Independent tubes and the number of sorting stages

Student: My backplane has 10⁶ pixel switches, each a transistor with N nanotubes in its channel. You say I can work out how many sorting stages the tubes need. Where do I start?

Lecturer: With the conventions. Let f be the fraction of tubes that are metallic, and r = f/(1−f) the metallic-to-semiconducting ratio. A transistor fails if it holds at least one metallic tube. The yield is the probability that none of the M transistors fails, and its target is Y. Each sorting stage divides r by the same factor K, starting from r₀.

Student: Then a transistor is clean with probability (1−f)^N, and the backplane with probability (1−f)^(NM). So

f ≤ 1 − Y^(1/(NM)) ≈ ln(1/Y)/(NM).

After n stages the ratio is r₀/K^n. For small f, r ≈ f, so

n ≥ n₀ = ln[r₀NM/ln(1/Y)] / ln K,

rounded up to a whole number. Done?

Lecturer: Done, under an assumption you used in your first sentence. Which one turned N tubes into an N-th power?

Student: Independence. Each tube is metallic with probability f, whatever its neighbours are. But suppose metallic tubes land next to each other. Clumps of metal sound like bad news, so I'd expect to need more stages.

Lecturer: Let's test that with a model. Fill each transistor tube by tube from its own urn. At the start the urn holds a weight f of metallic and 1−f of semiconducting. Each tube drawn adds a weight θ of its own kind, so θ measures the clumping, and θ = 0 is your independent case. The transistors stay independent of each other, and θ does not depend on the number of sorting stages.

Student: Doesn't that change the metallic fraction as well? Then we'd be comparing different inks.

Lecturer: Check it. Let the urn have total weight W and metallic share p. With probability p the next share is (pW+θ)/(W+θ), and with probability 1−p it is pW/(W+θ). The mean is

[p(pW+θ) + (1−p)pW]/(W+θ) = p.

The mean share stays at f through every draw, so each tube is metallic with overall probability f. The ink is the same, and the grouping differs.

Student: Fine. Now the clean transistor.

Lecturer: Suppose the first i tubes were all semiconducting. The metallic weight is still f, and the total is 1+iθ. The next tube is therefore metallic with probability f/(1+iθ), and

P(clean) = ∏ [1 − f/(1+iθ)], with i running from 0 to N−1.

This is where your N-th power stood.

Student: The factors after the first are closer to 1 than before. So clumping raises the yield?

Lecturer: At a fixed f > 0 and for N > 1, yes. The mean number of metallic tubes per transistor is Nf in both cases. It also equals the failed fraction times the mean number of metallic tubes in a failed transistor. If the failed ones hold more metal each, fewer of them fail.

Student: I was counting the damage per tube, but a transistor can fail just once. How does this get into n?

Lecturer: Take the logarithm. For 0 < x < 1/2, −ln(1−x) lies between x and x(1+x). Replacing it by x thus costs a relative error below f, and gives

ln(1/Y) ≈ M f A, with A = ∑ 1/(1+iθ), i from 0 to N−1.

So A takes the place of N. Now expand for small θ. The term of first order is −θ∑i = −θN(N−1)/2, hence

A ≈ N[1 − θ(N−1)/2].

The allowed metallic fraction grows by the factor 1 + θ(N−1)/2, to first order in θ. The stage count becomes

n = ln[r₀MA/ln(1/Y)]/ln K ≈ n₀ − θ(N−1)/(2 ln K).

That last term is the first correction.

Student: It contains neither M nor Y nor r₀. A larger display doesn't make it larger?

Lecturer: Not at fixed N, θ and K. Those three quantities multiply A inside the logarithm, so they add to n without touching the shift.

Student: Let me have numbers for my backplane, then.

Lecturer: Take a target yield of 0.9. The rest are assumed parameters of a model backplane: N = 10 tubes per transistor, a starting ratio r₀ = 0.5, a factor K = 8 per stage, and a clumping weight θ = 0.02. With independent tubes the allowed metallic fraction is 1.05 × 10⁻⁸, and n₀ = 8.50, which rounds up to 9 stages.

Student: Hold on. With your θ, if the first tube is metallic, the second is metallic with probability (f+θ)/(1+θ). At that allowed fraction this is 0.0196. Compared with f, that's enormous. How can the correction be small?

Lecturer: Because a second metallic tube matters after a first one has appeared, and by then the transistor has already failed. What counts is how many metallic tubes share a failed transistor. That mean is N/A for small f, or 1.09 here, against nearly 1 for independent tubes. The allowed fraction rises by 9 per cent to first order, and the logarithm turns this into a shift of

θ(N−1)/(2 ln K) = 0.0433 stages.

Summing A in full, without the expansion, gives a shift of 0.0401 stages.

Student: So n drops from 8.50 to 8.46, and I still round up to 9. The correction buys me nothing?

Lecturer: It buys no stage, but it does change the yield. Here is the model with and without clumping:

Stages | Yield, independent | Yield, clumped
8 | 0.742 | 0.760
9 | 0.963 | 0.966

With one stage fewer, both versions miss the target. With the full number, both meet it.

Student: Then let me push θ. How much could clumping save if I made it as strong as I like?

Lecturer: Look at A. Every term with i ≥ 1 falls as θ grows, and the term with i = 0 stays at 1. So A runs from N down towards 1. In that limit all the tubes in a transistor are of one kind, and a transistor fails with probability f instead of about Nf. The saving approaches

ln N/ln K = 1.11 stages.

Student: That would take n down to 7.39, so 8 stages. One whole stage saved, at last.

Lecturer: And within this urn model that limit bounds the saving, whatever θ you choose. So for your backplane the independent formula asks for at most one stage more than the clumped one.

The plot below shows the saving n₀ − n against θ, before any rounding, with M = 10⁶, Y = 0.9, N = 10, r₀ = 0.5 and K = 8 held fixed. The saving rises with θ and levels off at the limit ln N/ln K. It reaches the 0.50 stages needed to drop one whole stage only at θ ≈ 0.67, far above the assumed 0.02.

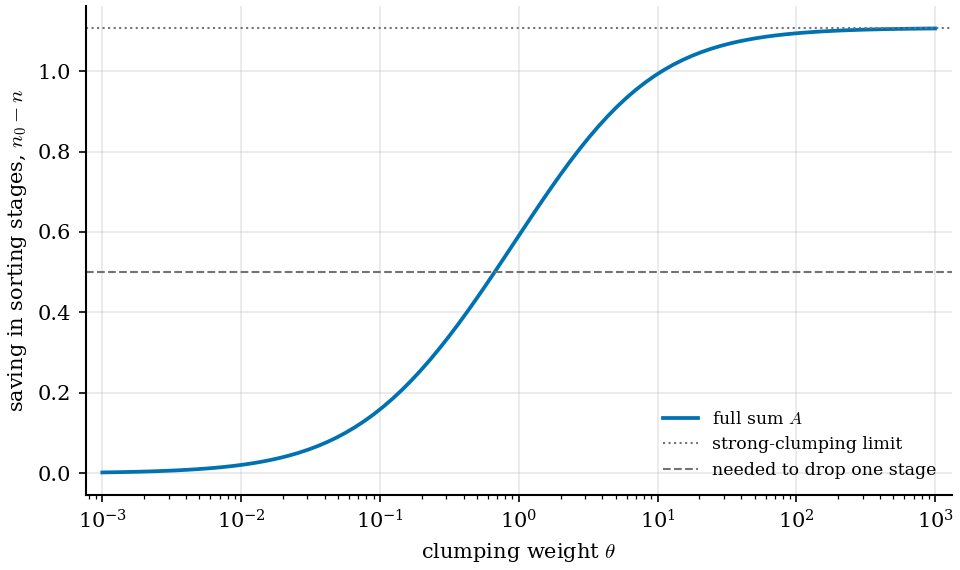

Student: So my objection had the wrong sign. At a fixed metallic fraction, clumping within a transistor lowers the demand on sorting, and at θ = 0.02 it lowers it by too little to remove a stage.